# Where to place the window for two close frequencies

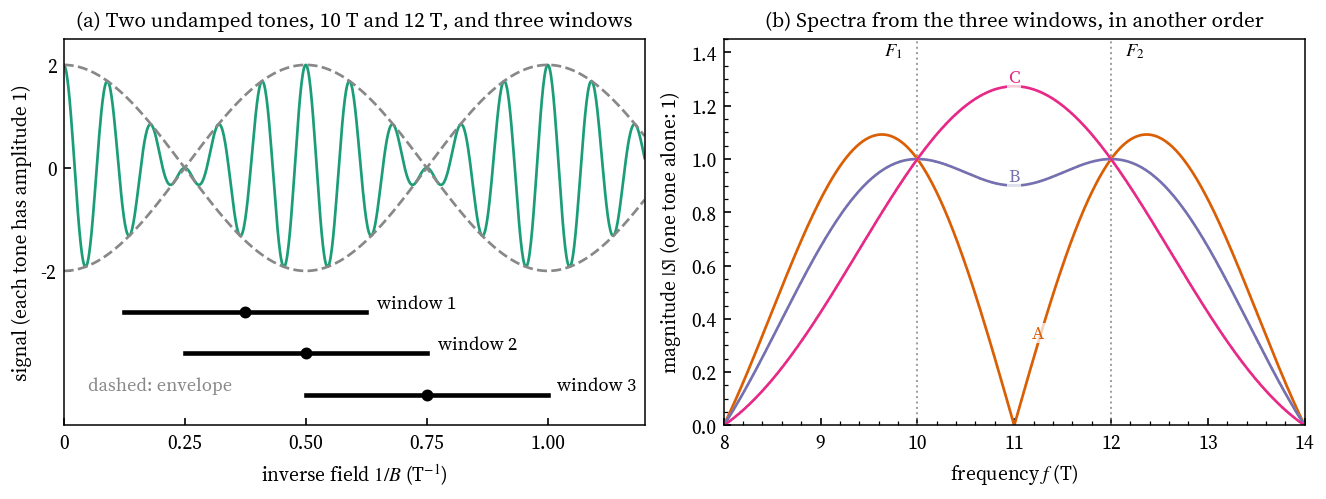

Hi Leila,

For your two-subband sample, use **12 T down to 2.4 T** for the Fourier transform, if the two oscillation frequencies are indeed about 3 T apart. The figure shows why, using a model with tones at 10 and 12 T.

In panel (a), the nodes of the dashed envelope are $1/\Delta F$ apart, where $\Delta F$ is the frequency difference. All three windows have exactly that length, so only their position differs.

To match windows to spectra, read the upper envelope above a window's black dot and multiply by $2/\pi$. This gives the height at 11 T in panel (b), because each tone contributes $2/\pi$ of its own peak height midway between the two. Above window 1's dot the envelope is about 1.4, so look for the curve that passes 11 T at about 0.9. Its maxima sit on the dotted lines, at the true frequencies.

The window centred on a node gives the deepest dip, but check where its maxima lie: their separation is about a third too large. There the tones are in opposition, and each one's tail pushes the other's peak outwards. Halfway between a node and an envelope maximum they are 90° out of phase, and this push vanishes.

So the recipe is one node spacing long, centred halfway between a node and a maximum. For tones that start in phase at $1/B=0$, the first such window runs from $1/(4\Delta F)$ to $5/(4\Delta F)$. In field, that is

$$B = 4\,\Delta F \ \text{ down to } \ 0.8\,\Delta F .$$

With $\Delta F = 3$ T you get the range above. If your magnet stops short of 12 T, slide the window by half a node spacing to larger $1/B$.

The model tones are equally strong and undamped. Yours will fade towards low field, which can shift the peaks, so repeat the transform with a longer window before quoting frequencies.

Best,
Tomasz